# Appendix A. Second-order s–p hybridisation cohesion of a closed-shell s² solid

A lattice of atoms with two valence electrons in an s shell gains no band energy from hopping within the s band. When the bands are narrow compared with the s–p separation $\Delta$, the leading binding term is $-2zV_{sp\sigma}^2/\Delta$ per atom, where $z$ is the coordination number and $V_{sp\sigma}$ the s–p hopping integral. At fixed geometry and hopping, a relativistic widening of $\Delta$ therefore weakens this binding as $1/\Delta$.

## A.1 Premises and conventions

**Premise 1 (geometry).** There are $N$ identical atoms with periodic boundary conditions. Each has $z$ nearest neighbours at the distance $d$, and $\mathbf u_{ij}$ is the unit vector from atom $i$ to its neighbour $j$. The periodic cell is large enough that no path of three or fewer nearest-neighbour steps winds around it.

**Premise 2 (basis).** Each atom carries one s orbital and three real p orbitals $p_\mu$, with $\mu=x,y,z$. All $4N$ orbitals are orthonormal. Their on-site energies $e_s$ and $e_p$ are those of the free atom, and

$$\Delta=e_p-e_s>0 .$$

The zero of energy is placed at $e_s$.

**Premise 3 (hopping).** The hopping operator $T$ is independent of spin, connects nearest neighbours and has no on-site elements. Its elements have the two-centre Slater–Koster form

$$\begin{aligned}
\langle s_i|T|s_j\rangle&=V_{ss\sigma},\\
\langle s_i|T|p_{j\mu}\rangle&=V_{sp\sigma}\,u_{ij}^{\mu},\\
\langle p_{i\mu}|T|p_{j\nu}\rangle&=V_{pp\pi}\,\delta_{\mu\nu}+(V_{pp\sigma}-V_{pp\pi})\,u_{ij}^{\mu}u_{ij}^{\nu},
\end{aligned}\tag{A1}$$

with real parameters. The remaining elements follow from Hermiticity.

**Premise 4 (electrons).** There are $2N$ independent electrons at zero temperature, and their energy is the sum of the occupied one-electron levels. The band energy $E$ is this sum per atom, measured from the free-atom value $2e_s$. A negative $E$ means binding.

**Premise 5 (narrow bands).** Let $\tau=\lVert T\rVert$ be the operator norm of $T$, that is, the largest absolute value of its eigenvalues. We require

$$\rho\equiv\frac{2\tau}{\Delta}<1 .\tag{A2}$$

Until spin–orbit coupling is introduced in Section A.6, matrices and traces refer to the spatial orbitals, and spin supplies a factor of 2.

## A.2 The gap and the filled s band

Order the basis with the $N$ s orbitals first and the $3N$ p orbitals after them. The Hamiltonian is then

$$H=H_0+T,\qquad
H_0=\begin{pmatrix}0&0\\0&\Delta\end{pmatrix},\qquad
T=\begin{pmatrix}A&B\\B^\dagger&C\end{pmatrix},\tag{A3}$$

where $A$ contains the s–s hopping, $B$ the s–p hopping and $C$ the p–p hopping.

By Weyl's inequality for Hermitian matrices, adding $T$ moves each ordered eigenvalue of $H_0$ by at most $\tau$. Hence $N$ eigenvalues of $H$ lie in $[-\tau,\tau]$ and $3N$ lie in $[\Delta-\tau,\Delta+\tau]$. Each group has a width of at most $2\tau$, which is less than $\Delta$ by (A2), and the groups are separated by a gap

$$E_g\ge\Delta-2\tau>0 .\tag{A4}$$

The $2N$ electrons fill the lower group and leave the upper one empty. Premise 5 thus describes the divalent solid with separated bands, and it excludes a metallic overlap of the s and p bands. With $\varepsilon_1,\dots,\varepsilon_N$ the lower eigenvalues,

$$E=\frac2N\sum_{l=1}^{N}\varepsilon_l .\tag{A5}$$

Suppose first that $B=0$. The norms of the diagonal blocks $A$ and $C$ do not exceed $\tau$, so the occupied levels are the eigenvalues of $A$. Their sum is the trace of $A$, which vanishes because $T$ has no on-site elements:

$$E\big|_{B=0}=\frac2N\operatorname{Tr}A=0 .\tag{A6}$$

The lowering of the bonding s states is cancelled by the raising of the antibonding ones, for every $V_{ss\sigma}$ allowed by (A2). Any binding in the model therefore requires s–p mixing.

## A.3 Expansion of the band energy

The unperturbed s level is $N$-fold degenerate, but (A5) requires the sum of the perturbed levels and not their individual values. This sum can be written as a contour integral. Let $\Gamma$ be the circle $|w|=\Delta/2$ in the complex energy plane, traversed anticlockwise. By Section A.2 it encloses the occupied levels and none of the empty ones. The function $\operatorname{Tr}(w-H)^{-1}$ has a pole at each eigenvalue, with residue equal to the multiplicity, so the residue theorem gives

$$E=\frac2N\oint_\Gamma\frac{dw}{2\pi i}\;w\operatorname{Tr}(w-H)^{-1}.\tag{A7}$$

Define the unperturbed resolvent $G=(w-H_0)^{-1}$. It equals $1/w$ on the s block and $1/(w-\Delta)$ on the p block. From the factorisation $w-H=(w-H_0)(1-GT)$ and the identity $\operatorname{Tr}(w-H)^{-1}=\frac{d}{dw}\ln\det(w-H)$, we obtain

$$\operatorname{Tr}(w-H)^{-1}=\operatorname{Tr}G+\frac{d}{dw}\operatorname{Tr}\ln(1-GT).\tag{A8}$$

On $\Gamma$ we have $|w|=\Delta/2$ and $|w-\Delta|\ge\Delta/2$. Therefore $\lVert G\rVert=2/\Delta$ and $\lVert GT\rVert\le\rho<1$. The series

$$\ln(1-GT)=-\sum_{r=1}^{\infty}\frac{(GT)^r}{r}$$

then converges uniformly on $\Gamma$ and defines a single-valued function there.

Insert (A8) into (A7). The first term contributes nothing, because $w\operatorname{Tr}G=N+3Nw/(w-\Delta)$ has no pole inside $\Gamma$. In the second term, integration by parts removes the factor $w$ and reverses the sign; there is no boundary term, since the logarithm is single-valued. Integrating the series term by term gives

$$E=\sum_{r=1}^{\infty}E_r,\qquad
E_r=\frac{2}{rN}\operatorname*{Res}_{w=0}\operatorname{Tr}(GT)^r .\tag{A9}$$

The term $E_r$ is of order $r$ in the hopping integrals.

To bound it, note that the trace of a $4N\times4N$ matrix is at most $4N$ times its norm in absolute value, and that $\Gamma$ has the length $\pi\Delta$. Thus

$$|E_r|\le\frac{2}{rN}\cdot\frac{\Delta}{2}\cdot4N\rho^r=\frac{4\Delta}{r}\,\rho^r .\tag{A10}$$

## A.4 First and second order

For $r=1$,

$$\operatorname{Tr}GT=\frac{\operatorname{Tr}A}{w}+\frac{\operatorname{Tr}C}{w-\Delta},$$

so that $E_1=(2/N)\operatorname{Tr}A=0$. The filled band has no first-order energy, whether or not $B$ vanishes.

For $r=2$, block multiplication and the cyclic property of the trace give

$$\operatorname{Tr}(GT)^2=\frac{\operatorname{Tr}A^2}{w^2}+\frac{2\operatorname{Tr}BB^\dagger}{w(w-\Delta)}+\frac{\operatorname{Tr}C^2}{(w-\Delta)^2}.\tag{A11}$$

The first term is a pure double pole and has no residue. The last term is regular at $w=0$. The middle term has the residue $-2\operatorname{Tr}BB^\dagger/\Delta$, and hence

$$E_2=-\frac{2}{N\Delta}\operatorname{Tr}BB^\dagger .\tag{A12}$$

The trace is the sum of the squares of all s–p elements. By (A1),

$$\operatorname{Tr}BB^\dagger=\sum_i\sum_{j\in\mathrm{nn}(i)}\sum_\mu V_{sp\sigma}^2\,(u_{ij}^\mu)^2=NzV_{sp\sigma}^2,\tag{A13}$$

where $\mathrm{nn}(i)$ denotes the neighbours of $i$, and the sum over $\mu$ equals $V_{sp\sigma}^2$ because $\mathbf u_{ij}$ is a unit vector. Substitution into (A12) gives the result

$$\boxed{\,E_2=-\frac{2zV_{sp\sigma}^2}{\Delta}\,}\tag{A14}$$

per atom. The factor 2 counts the two electrons of the s shell, and $z$ counts the neighbouring p orbitals, one directed along each bond, with which that shell mixes. Since there are $z/2$ bonds per atom, each bond contributes $-4V_{sp\sigma}^2/\Delta$. Neither the bond angles nor $V_{ss\sigma}$, $V_{pp\sigma}$ and $V_{pp\pi}$ enter at this order.

Summing (A10) over $r\ge3$, with $1/r\le1/3$, bounds the remainder:

$$|E-E_2|\le\frac{4\Delta}{3}\,\frac{\rho^3}{1-\rho}=\frac{32\,\tau^3}{3\Delta^2(1-\rho)} .\tag{A15}$$

At fixed hopping integrals with $V_{sp\sigma}\ne0$, the ratio $E/E_2$ therefore tends to 1 as $\Delta$ grows.

## A.5 The first correction from the bandwidths

For $r=3$,

$$\operatorname{Tr}(GT)^3=\frac{\operatorname{Tr}A^3}{w^3}+\frac{3\operatorname{Tr}ABB^\dagger}{w^2(w-\Delta)}+\frac{3\operatorname{Tr}BCB^\dagger}{w(w-\Delta)^2}+\frac{\operatorname{Tr}C^3}{(w-\Delta)^3}.$$

The first and last terms again have no residue at $w=0$. The residue of $1/[w^2(w-\Delta)]$ is $-1/\Delta^2$, and that of $1/[w(w-\Delta)^2]$ is $+1/\Delta^2$. Thus

$$E_3=\frac{2}{N\Delta^2}\left(\operatorname{Tr}BCB^\dagger-\operatorname{Tr}ABB^\dagger\right).\tag{A16}$$

Both traces are sums over closed paths of three steps, which by Premise 1 are equilateral triangles. Let $t$ be the mean number, per atom $i$, of ordered pairs $(j,k)$ of its neighbours that are also neighbours of each other. In such a triangle

$$\mathbf u_{ij}\cdot\mathbf u_{ik}=\mathbf u_{ik}\cdot\mathbf u_{jk}=\tfrac12,\qquad \mathbf u_{ij}\cdot\mathbf u_{jk}=-\tfrac12 .$$

By (A1), each ordered triangle contributes $V_{ss\sigma}V_{sp\sigma}^2\,\mathbf u_{ik}\cdot\mathbf u_{jk}=\tfrac12V_{ss\sigma}V_{sp\sigma}^2$ to $\operatorname{Tr}ABB^\dagger$. Its contribution to $\operatorname{Tr}BCB^\dagger$ is

$$V_{sp\sigma}^2\left[\tfrac12V_{pp\pi}-\tfrac14(V_{pp\sigma}-V_{pp\pi})\right]=\tfrac14V_{sp\sigma}^2\,(3V_{pp\pi}-V_{pp\sigma}).$$

There are $Nt$ ordered triangles, so

$$E_3=\frac{t\,V_{sp\sigma}^2}{2\Delta^2}\left(3V_{pp\pi}-V_{pp\sigma}-2V_{ss\sigma}\right).\tag{A17}$$

The hopping within the s and p bands thus changes the binding by a relative amount of first order in hopping divided by $\Delta$. On a lattice without nearest-neighbour triangles, $E_3$ vanishes.

## A.6 Relativistic shifts of the atomic levels

For one electron in the field of a point charge $Z$, the leading relativistic correction to the level with quantum numbers $n$ and $J$ follows from the Dirac spectrum for $Z\alpha\ll1$:

$$\delta\varepsilon_{nJ}=-\kappa\left(\frac{1}{J+\frac12}-\frac{3}{4n}\right),\qquad \kappa=\frac{\alpha^2Z^4E_h}{2n^3}.\tag{A18}$$

Here $\alpha$ is the fine-structure constant and $E_h$ the Hartree energy. For an s level, $1/(J+\frac12)=1$. For a p shell, the average over its two $J=\frac12$ and four $J=\frac32$ states is $\frac13\cdot1+\frac23\cdot\frac12=\frac23$. In this field the s level therefore drops by $\kappa/3$ relative to the centre of the p shell, and $p_{3/2}$ lies $\kappa/2$ above $p_{1/2}$. We adopt these two signs for the model atom and treat the magnitudes as parameters.

**Premise 6 (relativity).** Relativity leaves the hopping integrals at a given distance unchanged. It widens the separation between the s level and the centre of the p shell from $\Delta_0$ to $\Delta=\Delta_0+\delta$, with $\delta>0$. It also adds the on-site term $\frac23\Lambda\,\mathbf L\cdot\mathbf S$ to the p shell, with $\Lambda\ge0$ and angular momenta in units of $\hbar$. Condition (A2) holds both for $\Delta_0$ and for the separation between the s level and the lowest p level.

For $\Lambda=0$, (A14) gives at fixed geometry

$$\frac{E_2(\Delta)}{E_2(\Delta_0)}=\frac{\Delta_0}{\Delta}=1-\frac{\delta}{\Delta}.\tag{A19}$$

The widening removes the fraction $\delta/\Delta$ of the second-order binding.

For $\Lambda>0$, the operator $\mathbf L\cdot\mathbf S$ has the eigenvalue $-1$ for $J=\frac12$ and $+\frac12$ for $J=\frac32$. The p levels and their projectors are

$$\begin{aligned}
\Delta_{1/2}&=\Delta-\tfrac23\Lambda, & P_{1/2}&=\tfrac13(1-2\,\mathbf L\cdot\mathbf S),\\
\Delta_{3/2}&=\Delta+\tfrac13\Lambda, & P_{3/2}&=\tfrac23(1+\mathbf L\cdot\mathbf S).
\end{aligned}\tag{A20}$$

The argument of Section A.3 carries over with three changes. The radius of $\Gamma$ becomes $\Delta_{1/2}/2$, a trace over spin replaces the factor 2, and the p block of $G$ becomes $\sum_JP_J/(w-\Delta_J)$. The first-order term still vanishes, and (A12) becomes

$$E_2^{\rm so}=-\frac1N\sum_J\frac{\operatorname{Tr}BP_JB^\dagger}{\Delta_J}.$$

Since $B$ is independent of spin, the spin trace acts on $P_J$ alone. The spin trace of $\mathbf L\cdot\mathbf S$ is zero, so those of $P_{1/2}$ and $P_{3/2}$ are $\frac23$ and $\frac43$ times the orbital unit matrix. With (A13),

$$E_2^{\rm so}=-2zV_{sp\sigma}^2\left(\frac{1}{3\Delta_{1/2}}+\frac{2}{3\Delta_{3/2}}\right).\tag{A21}$$

The bracket equals $(\Delta-\Lambda/3)/(\Delta_{1/2}\Delta_{3/2})$, and $\Delta(\Delta-\Lambda/3)=\Delta_{1/2}\Delta_{3/2}+2\Lambda^2/9$. Hence

$$E_2^{\rm so}=-\frac{2zV_{sp\sigma}^2}{\Delta}\left(1+\frac{2\Lambda^2}{9\,\Delta_{1/2}\Delta_{3/2}}\right).\tag{A22}$$

At fixed $\Delta$, spin–orbit splitting strengthens the binding, with no term linear in $\Lambda$. If $\delta\ge\frac23\Lambda$, then $\Delta_{1/2}\ge\Delta_0$ and $\Delta_{3/2}>\Delta_0$, and (A21) shows that the net effect of relativity is a weakening.

## A.7 Relaxation of the bond length

Equation (A19) compares two solids at the same bond length. An equilibrium length requires a repulsion, for which we add a last premise.

**Premise 7 (distance dependence).** With $y=d_0/d$ for a reference distance $d_0$, all hopping integrals scale as $y^q$. The atoms repel with the energy $U_0y^m$ per atom, where $U_0>0$ is independent of $\Delta$ and $m>2q>0$. The total energy is taken as this repulsion plus $E_2$, with $\Lambda=0$, and (A2) holds at its minimum.

Writing $K=2zV_{sp\sigma}^2(d_0)$, the total energy per atom and its derivative are

$$W(y)=U_0y^m-\frac K\Delta\,y^{2q},\qquad
W'(y)=y^{2q-1}\left(mU_0y^{m-2q}-\frac{2qK}{\Delta}\right).$$

The bracket changes sign once, from negative to positive, so the minimum lies at

$$y_*=\left(\frac{2qK}{mU_0\Delta}\right)^{1/(m-2q)}.\tag{A23}$$

There the repulsion is the fraction $2q/m$ of the magnitude of the attraction. The cohesive energy is therefore

$$E_{\rm coh}=-W(y_*)=\left(1-\frac{2q}{m}\right)\frac K\Delta\,y_*^{2q}\;\propto\;\Delta^{-m/(m-2q)} .\tag{A24}$$

The equilibrium distance $d_0/y_*$ grows as $\Delta^{1/(m-2q)}$. Because $m/(m-2q)>1$, the relaxed cohesive energy falls faster than $1/\Delta$.

## A.8 Numerical illustration: a narrow-band model of cadmium

Take the s and p orbitals to represent the 5s and 5p shells of Cd. The lattice and all parameters below are assumed, with the hopping chosen to satisfy Premise 5, so the results are those of the model and not of cadmium metal.

The assumed lattice is face-centred cubic with cube edge $a$, and the periodic cell contains $2\times2\times2$ cubes, or $N=32$ atoms. A nearest-neighbour step changes a Cartesian coordinate by at most $a/2$, so Premise 1 is met. In this assumed lattice each atom has $z$ = 12 neighbours and shares four of them with each neighbour, which gives $t$ = 48.

The assumed hopping integrals are $V_{ss\sigma}$ = −0.10 eV, $V_{sp\sigma}$ = 0.10 eV, $V_{pp\sigma}$ = 0.20 eV and $V_{pp\pi}$ = −0.05 eV. The assumed atomic parameters are $\Delta_0$ = 4.0 eV, $\delta$ = 0.5 eV and $\Lambda$ = 0.3 eV.

For $\Lambda=0$ the sum (A5) can also be evaluated by direct diagonalisation. Summing (A1) over the twelve neighbour vectors $\mathbf R$ with the Bloch factors $e^{i\mathbf k\cdot\mathbf R}$ gives a $4\times4$ Hermitian matrix with the elements

$$\begin{aligned}
T_{ss}&=4V_{ss\sigma}(c_xc_y+c_yc_z+c_zc_x),\\
T_{sx}&=2\sqrt2\,i\,V_{sp\sigma}\,s_x(c_y+c_z),\\
T_{xx}&=2(V_{pp\sigma}+V_{pp\pi})\,c_x(c_y+c_z)+4V_{pp\pi}\,c_yc_z,\\
T_{xy}&=-2(V_{pp\sigma}-V_{pp\pi})\,s_xs_y,
\end{aligned}\tag{A25}$$

and their cyclic permutations, where $c_\mu=\cos(k_\mu a/2)$ and $s_\mu=\sin(k_\mu a/2)$. The 32 allowed wave vectors fall into six classes related by cubic symmetry. In units of $\pi/a$ these are $(0,0,0)$, $(1,0,0)$, $(1,1,0)$, $(1,1,1)$, $(2,0,0)$ and $(2,1,0)$, with the multiplicities 1, 6, 12, 4, 3 and 6.

The largest absolute eigenvalue of (A25) over these wave vectors is $\tau$ = 1.20 eV, which is less than half of both $\Delta_0$ and $\Delta_{1/2}$. Adding $\Delta$ to the three p diagonal elements and averaging twice the lowest eigenvalue over the wave vectors gives $E$. The table lists the results, with band energies per atom.

| Quantity | Without relativity | With the widening $\delta$ |
|---|---|---|
| s–p separation (eV) | 4.0 | 4.5 |
| $\rho$, from (A2) | 0.600 | 0.533 |
| $E_2$, from (A14) (meV) | -60.0 | -53.3 |
| $E_2+E_3$, with (A17) (meV) | -62.2 | -55.1 |
| $E$, by diagonalisation (meV) | -61.9 | -54.9 |

The second-order formula differs from the diagonalisation by 3.1% without relativity and by 2.8% with the widening, and the third-order term reduces both differences. According to (A19), the widening removes 11.1% of the binding at fixed geometry; the diagonalisation gives 11.4%. Spin–orbit splitting increases the magnitude of the second-order energy by 0.10% according to (A22), which is less than a hundredth of the fractional loss caused by the widening.

The second- and third-order approximations are compared with the diagonalisation in the figure as functions of $\Delta$, at the assumed hopping integrals and $\Lambda=0$, for separations above the limit $2\tau$ = 2.40 eV set by (A2). The term $E_2$ slightly underestimates the binding, and adding $E_3$ removes most of the difference, which grows as $\Delta$ decreases. The vertical lines mark $\Delta_0$ and $\Delta_0+\delta$, between which all three curves show nearly the same loss of binding.

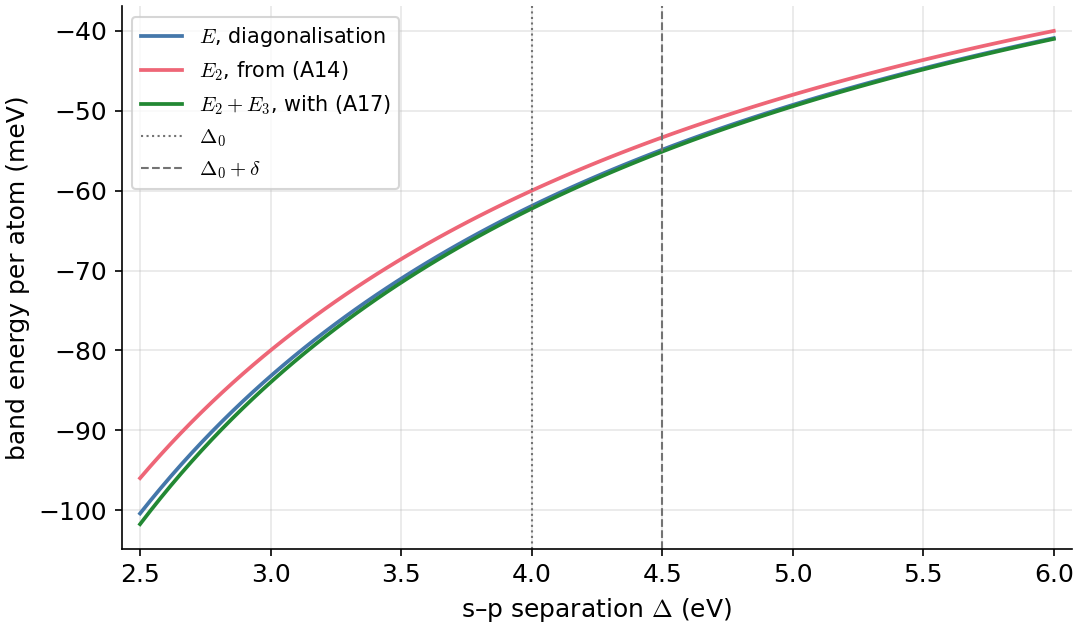

Finally, assume the exponents $q$ = 2 and $m$ = 12. Let the hopping integrals above refer to $d_0$, and choose $U_0=2qK/(m\Delta_0)$, so that $d_0$ is the equilibrium distance without relativity. By (A23) the widening lengthens the bonds by 1.48%, which lowers $\tau$ and so preserves (A2). By (A24) the cohesive energy of the model falls from 40 meV to 33.5 meV per atom, a loss of 16.2%.